# Time reversal of a four-component spinor: the Kramers pair of a model bond

Time reversal pairs each state of a Dirac electron in an electrostatic potential with a second state of equal energy and opposite spin and current, its Kramers partner. We derive the operator that does this, then follow its action in a $4\times4$ model of a metal–hydrogen bond.

## Conventions

The electron has mass $m$ and charge $-e$, and units are SI. Its spinor is the column $\psi=(L_a,L_b,S_a,S_b)$, where $L$ and $S$ are the large and small components and $a$, $b$ mean spin up and down along $z$. With the Pauli matrices $\boldsymbol\sigma$,

$$\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.$$

The one-electron Hamiltonian is

$$h(\mathbf A)=c\,\boldsymbol\alpha\cdot(\mathbf p+e\mathbf A)+\beta mc^2+V,\qquad \mathbf p=-i\hbar\nabla .$$

The potential energy $V$ is real, static and independent of spin. The external vector potential $\mathbf A$ is real and static. The orbital angular momentum is $\mathbf l=\mathbf r\times\mathbf p$.

## The general statement

Let $K_0$ denote complex conjugation of the four component functions. The time-reversal operator is

$$K=-i\Sigma_yK_0,\qquad K(L_a,L_b,S_a,S_b)=(-L_b^*,\,L_a^*,\,-S_b^*,\,S_a^*).\tag{1}$$

The matrix $-i\Sigma_y$ is real and unitary, and its square is $-1$. Hence $K$ is antiunitary: it conjugates scalar factors and obeys $\langle K\phi|K\psi\rangle=\langle\psi|\phi\rangle$. It also obeys $K^2=-1$.

The matrices $\sigma_x$ and $\sigma_z$ are real and anticommute with $\sigma_y$, while $\sigma_y$ is imaginary and commutes with itself. All three therefore change sign under $K$. Conjugation reverses $\mathbf p$ and leaves $\mathbf r$ unchanged, so

$$K\boldsymbol\alpha K^{-1}=-\boldsymbol\alpha,\qquad K\boldsymbol\Sigma K^{-1}=-\boldsymbol\Sigma,\qquad K\mathbf lK^{-1}=-\mathbf l .$$

The two signs cancel in $\boldsymbol\alpha\cdot\mathbf p$, and $\beta$ and $V$ are unchanged. The coupling $ec\,\boldsymbol\alpha\cdot\mathbf A$ takes a single sign, which gives

$$K\,h(\mathbf A)\,K^{-1}=h(-\mathbf A).\tag{2}$$

If $\psi$ is an eigenstate of $h(\mathbf A)$, then $K\psi$ is an eigenstate of $h(-\mathbf A)$ with the same energy. The two are orthogonal, because

$$\langle\psi|K\psi\rangle=\langle K^2\psi|K\psi\rangle=-\langle\psi|K\psi\rangle=0 .$$

At $\mathbf A=0$ they belong to the same Hamiltonian, so each level is at least doubly degenerate. This is Kramers' theorem. Antiunitarity also gives $\psi$ and $K\psi$ opposite expectation values of any observable that changes sign under $K$.

## A model with four basis functions

A basis closed under $K$ must contain a partner orthogonal to each function. Since $K$ does not mix large and small components, a basis with separate functions for the two needs at least two of each.

The model represents hydrogen bound to one atom of a contact metal. We assume two fixed point charges $+e$ on the $z$ axis, the metal core at $z=-d_M$ and the proton at $z=d_H$. The bond orbital is a nodeless Gaussian centred between them:

$$f=(\pi w^2)^{-3/4}e^{-r^2/2w^2},\qquad P^2=\langle f|p^2|f\rangle=\frac{3\hbar^2}{2w^2}.$$

With the spin columns $\chi_a=(1,0)$ and $\chi_b=(0,1)$, the large-component functions $|1\rangle$, $|2\rangle$ are $f\chi_a$, $f\chi_b$. The small-component functions $|3\rangle$, $|4\rangle$ are chosen by applying $\boldsymbol\sigma\cdot\mathbf p$ to them, a choice called kinetic balance:

$$\frac{\boldsymbol\sigma\cdot\mathbf p}{P}f\chi=i\kappa\,(\boldsymbol\sigma\cdot\mathbf r)f\chi,\qquad \kappa=\frac{\sqrt{2/3}}{w}.$$

These four functions are orthonormal. Because $f$ is real and $\boldsymbol\sigma\cdot\mathbf p$ is unchanged by time reversal,

$$K|1\rangle=|2\rangle,\quad K|2\rangle=-|1\rangle,\quad K|3\rangle=|4\rangle,\quad K|4\rangle=-|3\rangle .$$

Thus $K$ acts on the four expansion coefficients by the same rule (1). The model Hamiltonian is the matrix of $h$ in this basis.

**Potential.** Since $(\boldsymbol\sigma\cdot\mathbf r)^2=r^2$, both diagonal blocks of $V$ are multiples of the unit matrix, with values $V_L=\int f^2V\,d^3r$ and $V_S=\kappa^2\int r^2f^2V\,d^3r$. Both densities are spherical, so Gauss's law gives, with $k=e^2/4\pi\varepsilon_0$ and $j=M,H$,

$$V_L=-k\sum_j\frac{\operatorname{erf}(d_j/w)}{d_j},\qquad V_S=V_L+\frac{2k}{3\sqrt\pi\,w}\sum_j e^{-d_j^2/w^2}.$$

**Motion and field.** The term $c\,\boldsymbol\alpha\cdot\mathbf p$ joins large and small functions of equal spin label with the element $cP$. For a uniform magnetic field take $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. Then

$$(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf r)=i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf r),$$

and the average of $\mathbf A\times\mathbf r$ over $f^2$ is $-w^2\mathbf B/2$. The field therefore adds $\lambda\,\boldsymbol\sigma\cdot\mathbf B$ to the off-diagonal block, with $\lambda=ec\kappa w^2/2=ec\hbar/2P$. In $2\times2$ blocks,

$$H(\mathbf B)=\begin{pmatrix}mc^2+V_L&cP+\lambda\,\boldsymbol\sigma\cdot\mathbf B\\ cP+\lambda\,\boldsymbol\sigma\cdot\mathbf B&-mc^2+V_S\end{pmatrix}.\tag{3}$$

The coefficients in (3) are real and $K$ reverses $\boldsymbol\sigma$, so $KH(\mathbf B)K^{-1}=H(-\mathbf B)$. The matrix inherits (2) with no remainder.

## Closed-form solution

Put $\mathbf B$ along the bond. The matrix splits into a block on $|1\rangle,|3\rangle$, labelled $s=+1$, and a block on $|2\rangle,|4\rangle$, labelled $s=-1$. Define

$$\bar V=\frac{V_L+V_S}{2},\qquad D=mc^2+\frac{V_L-V_S}{2},\qquad q_s=cP+s\lambda B .$$

Each block has the eigenvalues $\bar V\pm R_s$, with $R_s=\sqrt{D^2+q_s^2}$. For $D>0$ the upper root tends to $mc^2+V_L$ as $q_s\to0$, and it is the electron level:

$$E_s(B)=\bar V+R_s .\tag{4}$$

Its coefficients are $(\cos\theta_s,\sin\theta_s)$, where $\theta_s=\tfrac12\arctan(q_s/D)$. Written out, the two spinors are

$$\psi_+=f\begin{pmatrix}\cos\theta_+\\0\\ i\kappa z\sin\theta_+\\ i\kappa(x+iy)\sin\theta_+\end{pmatrix},\qquad \psi_-=f\begin{pmatrix}0\\ \cos\theta_-\\ i\kappa(x-iy)\sin\theta_-\\ -i\kappa z\sin\theta_-\end{pmatrix}.\tag{5}$$

They are eigenfunctions of $j_z=l_z+\hbar\Sigma_z/2$ with eigenvalues $\pm\hbar/2$, and their large components have $l_z=0$. These properties define a $\sigma_{1/2}$ spinor.

The label and the field enter (4) and the angle through the product $sB$. Applying (1) to (5), component by component, therefore gives

$$K\psi_+(B)=\psi_-(-B),\qquad K\psi_-(-B)=-\psi_+(B),\qquad E_+(B)=E_-(-B).\tag{6}$$

At $B=0$ both blocks share one angle $\theta$ and one root $R_0$. The component containing $x\pm iy$ carries two thirds of the small-component weight $\sin^2\theta$. It has $l_z=\pm\hbar$ and spin opposite to the large component. Hence

$$\langle\Sigma_z\rangle_\pm=\pm\left(1-\tfrac43\sin^2\theta\right),\qquad \langle l_z\rangle_\pm=\pm\tfrac23\hbar\sin^2\theta .$$

Multiplying out (5) gives the probability current, which circulates around the bond in opposite senses for the two partners:

$$c\,\psi_\pm^\dagger\boldsymbol\alpha\,\psi_\pm=\pm c\,\kappa f^2\sin2\theta\;(-y,\,x,\,0).\tag{7}$$

The field splits the pair. With $\mu_B=e\hbar/2m$ we have $R_+^2-R_-^2=4cP\lambda B=4mc^2\mu_BB$, so

$$E_+-E_-=\frac{4mc^2\mu_BB}{R_++R_-}.\tag{8}$$

As $B\to0$ this becomes $g\mu_BB$, with $g=2mc^2/R_0$. Integrating $e\mathbf A$ against the current (7) gives the first-order shifts $\pm\lambda B\sin2\theta=\pm g\mu_BB/2$, whose difference is the same.

## Numbers

Assume $d_M$ = 0.09 nm, $d_H$ = 0.07 nm and $w$ = 0.08 nm. All values below belong to this model. The matrix elements are $V_L$ = −30.3 eV, $V_S$ = −25.3 eV and $cP$ = 3021 eV. At zero field the small-component weight is 8.74 × 10⁻⁶, and $g$ = 1.999975.

The local velocity in the table is the $y$ component of (7) divided by the density $\psi^\dagger\psi$, at the point $(w,0,0)$. The first four rows are for zero field.

| Quantity | $\psi_+$ | $\psi_-$ |
|---|---|---|
| $E-mc^2$ (eV) | −21.4 | −21.4 |
| $\langle\Sigma_z\rangle$ | 0.999988 | -0.999988 |
| $\langle l_z\rangle/\hbar$ | 5.82 × 10⁻⁶ | −5.82 × 10⁻⁶ |
| Local velocity (m/s) | 1.45 × 10⁶ | −1.45 × 10⁶ |
| Energy shift at $B$ = +10 T (meV) | 0.579 | −0.579 |
| Energy shift at $B$ = −10 T (meV) | −0.579 | 0.579 |

At 10 T, equation (8) gives a splitting of 1.16 meV.

The currents of the two Kramers partners are equal and opposite at every point, as the plot of the $y$ component of (7) along the $x$ axis shows for $B=0$ and $w$ = 0.08 nm. Each current changes sign at the bond axis, because it circulates around it, and is largest in magnitude at $|x|=w/\sqrt2$ = 0.057 nm. With both partners occupied, the two currents cancel everywhere.

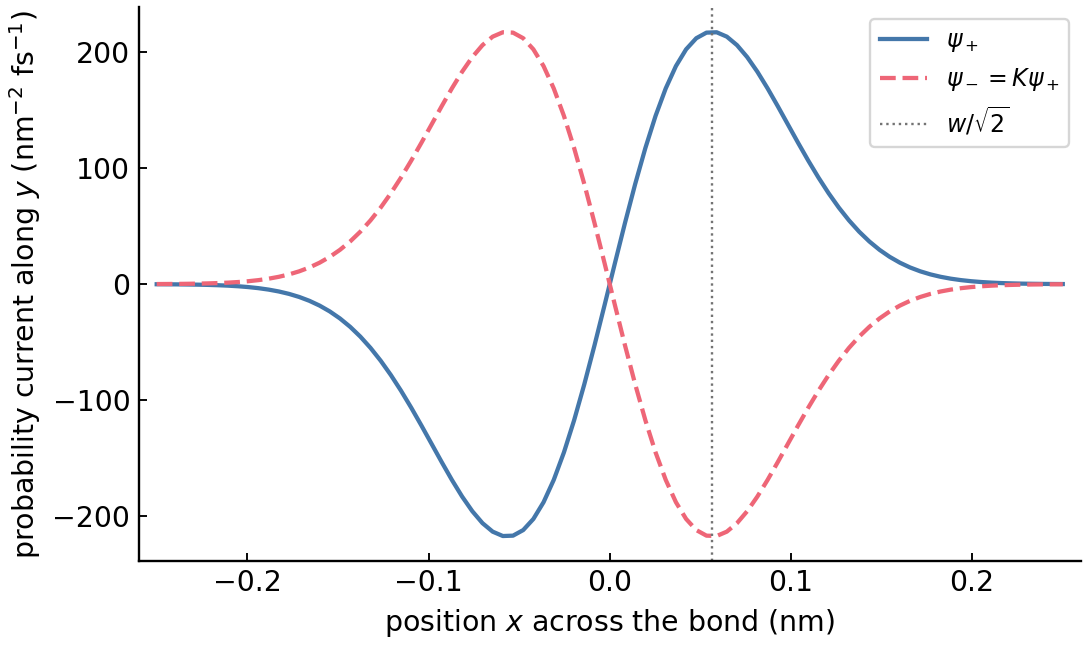

## Comparison with the general statement

- **The operator.** In (6), two applications of $K$ return $-\psi_+$, as $K^2=-1$ requires. The partners occupy different blocks and are orthogonal.
- **Reversed observables.** Spin, orbital angular momentum and current have opposite signs in the two columns, following the sign changes of $\boldsymbol\Sigma$, $\mathbf l$ and $\boldsymbol\alpha$.
- **Electrostatic fields.** The argument used no inversion symmetry. A gate potential adds a real term to $V$ and can change $V_L$ and $V_S$. It enters both blocks alike, so the pair stays degenerate at $B=0$.
- **Magnetic fields.** Reversing $B$ exchanges the two energy shifts. The time-reversed partner of a state in the field $B$ is a state of equal energy in the field $-B$, as (2) states.